# Fastest isothermal vitrification of a curing film

A thermoset film held at constant temperature $T$ vitrifies when its rising glass transition temperature reaches $T$. Plotted against $T$, the time this takes is the vitrification curve of the time-temperature-transformation (TTT) diagram. This page derives the condition for its extrema, proves when there are two of them, and identifies which one is the nose, the local minimum of the vitrification time.

## 1. Premises and notation

1. **Isothermal cure.** The film is at the constant absolute temperature $T$ from $t=0$ on and starts uncured. Its conversion $\alpha$ satisfies $\alpha(0)=0$.
2. **First-order kinetics.** Up to vitrification,
$$\frac{d\alpha}{dt}=k(T)\,(1-\alpha),\qquad k(T)=A\,e^{-E/(RT)},$$
with constants $A>0$ and $E>0$. $E$ is a molar energy and $R$ is the gas constant.
3. **Glass transition.** $T_g$ depends on $\alpha$ alone. On $0\le\alpha\le1$ it is continuously differentiable with $dT_g/d\alpha>0$. Write $T_0=T_g(0)$, $T_1=T_g(1)$ and $\Delta=T_1-T_0$, with $T_0>0$.
4. **Vitrification.** The vitrification time $t_v$ is the time at which $T_g(\alpha)=T$.

By premise 3, each $T$ between $T_0$ and $T_1$ belongs to one conversion $\alpha_v(T)$, defined by $T_g(\alpha_v)=T$. This inverse function is increasing, and its derivative $\alpha_v'=d\alpha_v/dT$ is the reciprocal of $dT_g/d\alpha$. It is therefore positive and bounded, and it stays away from zero up to both ends of the interval.

Sections 2 to 4 use these four premises. A specific form of $T_g(\alpha)$ enters in section 5.

## 2. The vitrification time

Separate the variables in the rate law and integrate from the uncured state to vitrification:

$$\int_0^{\alpha_v}\frac{d\alpha}{1-\alpha}=\int_0^{t_v}k(T)\,dt .$$

The temperature is constant, so $k$ comes out of the right-hand integral. The left-hand integral is $-\ln(1-\alpha_v)$. Hence

$$t_v(T)=\frac{-\ln\bigl(1-\alpha_v(T)\bigr)}{k(T)},\qquad T_0<T<T_1. \tag{1}$$

Two effects compete in this formula. Raising $T$ increases $k$, which shortens the time. It also increases $\alpha_v$, because more cure is needed before $T_g$ catches up with $T$, and this lengthens the time.

At $T=T_1$ the required conversion is 1, which first-order kinetics does not reach in finite time. Above $T_1$ no conversion satisfies $T_g=T$. The curve therefore lies below $T_1$.

## 3. The condition for an extremum

The logarithm is an increasing function, so $t_v$ and $\ln t_v$ have their extrema at the same temperatures. From (1),

$$\ln t_v=\ln\bigl[-\ln(1-\alpha_v)\bigr]+\frac{E}{RT}-\ln A .$$

For the first term, the chain rule gives

$$\frac{d}{dT}\bigl[-\ln(1-\alpha_v)\bigr]=\frac{\alpha_v'}{1-\alpha_v},$$

and this is divided by $-\ln(1-\alpha_v)$ when the outer logarithm is differentiated. The second term has the derivative $-E/(RT^2)$, and the third is constant. Therefore

$$\frac{d\ln t_v}{dT}=\frac{\alpha_v'}{(1-\alpha_v)\,[-\ln(1-\alpha_v)]}-\frac{E}{RT^2}. \tag{2}$$

At an interior extremum the derivative vanishes:

$$\boxed{\;\frac{d\alpha_v/dT}{(1-\alpha_v)\,[-\ln(1-\alpha_v)]}=\frac{E}{RT^2}\;} \tag{3}$$

Condition (3) holds at maxima and minima alike. To find the nose, one must also know the sign of (2) on each side of a root.

## 4. What the ends of the curve imply

**Lower end.** As $T\to T_0$ from above, $\alpha_v\to0$ while $k$ tends to the positive value $k(T_0)$. By (1), $t_v\to0$ and $\ln t_v\to-\infty$.

**Upper end.** As $T\to T_1$ from below, $-\ln(1-\alpha_v)\to\infty$ while $k$ stays finite. Hence $t_v\to\infty$.

The curve thus starts at zero time and ends at infinite time. Suppose that it falls at some intermediate temperature $T_*$.

- On $(T_0,T_*]$, $\ln t_v$ is continuous and tends to $-\infty$ at the left end, so it attains a greatest value. This value is not at $T_*$, since the curve is higher just to the left. There is a local maximum below $T_*$.
- On $[T_*,T_1)$, the same argument applied to the least value gives a local minimum above $T_*$.

A falling stretch therefore comes with a maximum on its cold side and a minimum on its hot side. To see when such a stretch exists, define

$$\Phi(T)=\frac{RT^2\,\alpha_v'}{(1-\alpha_v)\,[-\ln(1-\alpha_v)]} . \tag{4}$$

By (2), the curve falls at $T$ exactly when $E>\Phi(T)$. The denominator tends to zero at both ends, as $\alpha_v\to0$ and as $\alpha_v\to1$, while the numerator stays away from zero. So $\Phi\to\infty$ at both ends, and $\Phi$ has a positive least value $E_c$ in between. A falling stretch exists if and only if $E>E_c$.

It remains to find $E_c$ and to show that there are no further extrema. This requires the form of $T_g(\alpha)$.

## 5. A specific glass transition law

**Premise 5.** The glass transition follows the DiBenedetto relation

$$T_g(\alpha)=T_0+\Delta\,\frac{\lambda\alpha}{1-(1-\lambda)\alpha},\qquad \lambda>0. \tag{5}$$

Its derivative is $\lambda\Delta/[1-(1-\lambda)\alpha]^2$. The bracket is positive on $0\le\alpha\le1$, since it runs linearly from 1 to $\lambda$. Premise 3 is therefore satisfied.

The algebra simplifies with the reduced vitrification time

$$u=k(T)\,t_v=-\ln(1-\alpha_v),\qquad \alpha_v=1-e^{-u}.$$

As $T$ runs from $T_0$ to $T_1$, $u$ increases from 0 to infinity. Insert $\alpha_v$ in (5) and multiply the numerator and denominator of the fraction by $e^u$:

$$T(u)=T_0+\Delta\,\frac{\lambda(e^u-1)}{\lambda e^u+1-\lambda}. \tag{6}$$

Over the common denominator, the terms with $e^u$ add up to $\lambda(T_0+\Delta)e^u=\lambda T_1e^u$. The remaining terms are $(1-\lambda)T_0-\lambda\Delta=T_0-\lambda T_1$. Hence

$$\frac1{T(u)}=\frac{\lambda e^u+1-\lambda}{\lambda T_1e^u+T_0-\lambda T_1}. \tag{7}$$

Differentiate (7) by the quotient rule. The numerator of the derivative is

$$\lambda e^u(\lambda T_1e^u+T_0-\lambda T_1)-(\lambda e^u+1-\lambda)\lambda T_1e^u=\lambda e^u(T_0-T_1)=-\lambda\Delta e^u .$$

Since $d(1/T)/du=-T^{-2}\,dT/du$, this means

$$\frac1{T^2}\frac{dT}{du}=\frac{\lambda\Delta\,e^u}{(\lambda T_1e^u+T_0-\lambda T_1)^2}. \tag{8}$$

Now write $\ln t_v=\ln u+E/(RT)-\ln A$ and differentiate with respect to $u$:

$$\frac{d\ln t_v}{du}=\frac1u-\frac{E}{R}\,\frac{1}{T^2}\frac{dT}{du}=\frac1u\left[1-\frac{E}{R}\,h(u)\right], \tag{9}$$

where $h(u)=(u/T^2)\,dT/du$. Factor $\lambda T_1$ out of the bracket in (8) to obtain

$$h(u)=\frac{\Delta}{\lambda T_1^2}\,\frac{u\,e^u}{(e^u+r)^2},\qquad r=\frac{T_0}{\lambda T_1}-1>-1. \tag{10}$$

Because $dT/du>0$, extrema in $u$ are extrema in $T$, of the same kind. Condition (3) has become $h(u)=R/E$.

## 6. The function $h$ has a single peak

For $u>0$, $h$ is positive. It tends to zero as $u\to0$ because of the factor $u$, and as $u\to\infty$ because it then behaves as $u\,e^{-u}$. Its logarithmic derivative is

$$\frac{d\ln h}{du}=\frac1u+1-\frac{2e^u}{e^u+r}=\frac{1-S(u)}{u},\qquad S(u)=u\,\frac{e^u-r}{e^u+r}. \tag{11}$$

So $h$ rises where $S<1$ and falls where $S>1$. The function $S$ starts at $S(0)=0$ and tends to infinity. Its derivative is

$$S'(u)=\frac{e^u\,N(u)}{(e^u+r)^2},\qquad N(u)=e^u-r^2e^{-u}+2ru .$$

The sign of $S'$ is that of $N$. There are two cases.

- **$-1<r\le0$.** Here $r^2<1+0$ in the sense that $r^2e^{-u}<e^{-u}$, and $2ru>-2u$. Thus $N(u)>e^u-e^{-u}-2u=2(\sinh u-u)>0$, and $S$ increases throughout.
- **$r>0$.** Here $N'(u)=e^u+r^2e^{-u}+2r>0$, so $N$ changes sign at most once, from negative to positive. Either $S$ increases throughout, or it first decreases from zero to negative values and then increases.

In both cases $S$ crosses the level 1 once, at a value $u_c$, and it does so upwards. Hence $h$ rises up to $u_c$ and falls beyond it.

## 7. The result

Let $u_c$ be the root of

$$u_c\,\frac{e^{u_c}-r}{e^{u_c}+r}=1. \tag{12}$$

The greatest value of $h$ is $h(u_c)$, and the threshold activation energy is

$$\boxed{\;E_c=\frac{R}{h(u_c)}=\frac{R\lambda T_1^2}{\Delta}\,\frac{(e^{u_c}+r)^2}{u_c\,e^{u_c}}\;} \tag{13}$$

The sign of (9) now settles every case.

- **$E<E_c$.** Then $h<R/E$ for all $u$, and $t_v$ rises throughout. There is no extremum.
- **$E=E_c$.** The slope vanishes at $u_c$ and is positive elsewhere. Condition (3) has a root, but the curve has no extremum.
- **$E>E_c$.** The equation $h(u)=R/E$ has two roots $u_a<u_c<u_b$. The slope is positive below $u_a$, negative between the roots and positive above $u_b$. The curve has one local maximum, at $u_a$, and one local minimum, at $u_b$.

The nose is therefore the root of (3) at the higher temperature. Equation (6) gives its distance from the full-cure glass transition:

$$T_1-T(u_b)=\frac{\Delta}{\lambda e^{u_b}+1-\lambda}>0. \tag{14}$$

**Dependence on $E$.** Raising $E$ lowers the level $R/E$. The root on the rising side of $h$ moves to smaller $u$, and the root on the falling side moves to larger $u$. The maximum shifts towards $T_0$ and the nose towards $T_1$.

**Dependence on $A$.** The prefactor does not appear in $h(u)=R/E$. At fixed $E$ it leaves both temperatures unchanged and scales all vitrification times by $1/A$.

## 8. A case with closed roots

Choose $\lambda=T_0/T_1$. Then $r=0$, and with $e^{-u}=1-\alpha$ equation (7) becomes

$$\frac1{T_g}=\frac{1-\alpha}{T_0}+\frac{\alpha}{T_1},$$

which is the Fox mixing rule with conversion in the place of the weight fraction. The condition $h(u)=R/E$ reduces to

$$u\,e^{-u}=q,\qquad q=\frac{R}{E}\left(\frac1{T_0}-\frac1{T_1}\right)^{-1}. \tag{15}$$

The left side peaks at $u_c=1$ with the value $1/e$. Two extrema exist when $q<1/e$, that is, when $E$ exceeds

$$E_c=\frac{e\,R}{1/T_0-1/T_1}. \tag{16}$$

Multiplying (15) by $-1$ gives $(-u)e^{-u}=-q$, which defines the Lambert function. The roots are $u_a=-W_0(-q)$ for the maximum and $u_b=-W_{-1}(-q)$ for the nose.

## 9. In what sense the nose is the fastest

The nose is a local minimum. Since $t_v\to0$ at $T_0$, shorter times also occur just above $T_0$, where the uncured film needs hardly any conversion to vitrify.

Let $t_b$ be the time at the nose. Between $T_0$ and the maximum, $t_v$ rises continuously from zero to a value above $t_b$, so it equals $t_b$ at one temperature $T_s$. At every temperature between $T_s$ and $T_1$ other than the nose, vitrification takes longer than $t_b$.

The width of the excluded strip follows to leading order in $k(T_0)t_b$. For small $u$, (6) gives $T-T_0=\lambda\Delta u$ and $k(T)=k(T_0)$ to this order. With $u=k(T)t_b$,

$$T_s-T_0\simeq\lambda\Delta\,k(T_0)\,t_b . \tag{17}$$

## 10. Illustration: a latent-cured film

Take a model latent-cured film with $E=$ 120 kJ/mol. The assumed glass transition parameters are $T_0=$ 250 K, $T_1=$ 420 K and $\lambda=$ 0.5. The prefactor is fixed by an assumed rate constant of 10⁻³ s$^{-1}$ at an assumed reference temperature $T_r=$ 400 K, so that

$$k(T)=k(T_r)\exp\left[-\frac ER\left(\frac1T-\frac1{T_r}\right)\right].$$

All results below belong to this model.

**Do two extrema exist?** Equation (10) gives $r=$ 0.190, and (12) gives $u_c=$ 1.13. The threshold (13) is $E_c=$ 13.3 kJ/mol. The film's activation energy is larger, so there are two extrema. With the same $T_0$ and $T_1$ but $\lambda=T_0/T_1$, (16) gives a threshold of 14.0 kJ/mol, and the conclusion is the same.

**Where are they?** Solving $h(u)=R/E$ on each side of $u_c$ and inserting the roots in (6) and $t_v=u/k(T)$ gives:

| Quantity | Local maximum | Nose |
|---|---|---|
| Reduced time $u$ | 0.0528 | 4.92 |
| Conversion $\alpha_v$ | 0.0515 | 0.9927 |
| Temperature (K) | 254.5 | 417.5 |
| Vitrification time (s) | 4.82 × 10¹⁰ | 1081 |

The nose lies 2.48 K below the full-cure glass transition.

$\Phi(T)$, defined in (4), is plotted on a logarithmic scale for $T_0=$ 250 K, $T_1=$ 420 K and $\lambda=$ 0.5. The film's level $E=$ 120 kJ/mol cuts the curve at the local maximum of $t_v$ on the cold side and at the nose on the hot side, and between these crossings, where $\Phi<E$, the vitrification time falls with temperature. For a lower activation energy the two crossings move together, and they merge at $E_c=$ 13.3 kJ/mol.

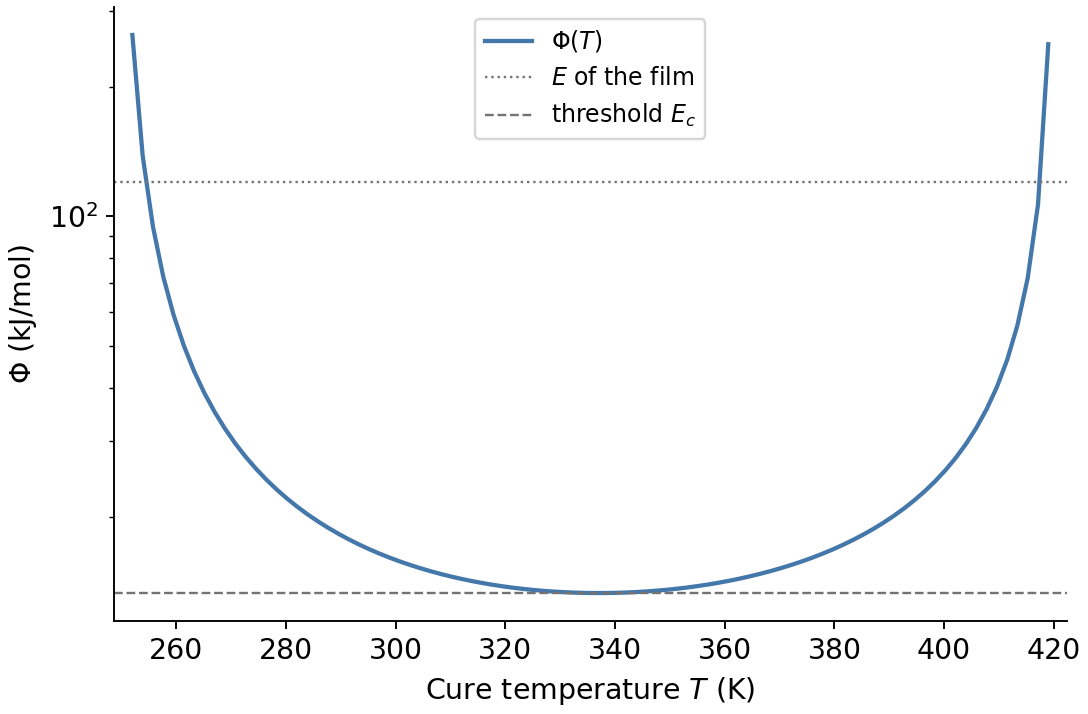

**Is it a minimum?** Evaluate (1) directly at temperatures 1 K to either side. The vitrification time is 1093 s on the cold side and 1101 s on the hot side. Both exceed the 1081 s at the nose.

**How wide is the excluded strip?** Equation (17) gives $T_s-T_0\simeq$ 3.6 × 10⁻⁸ K. Between the upper edge of this strip and $T_1$, the model film vitrifies fastest at 417.5 K.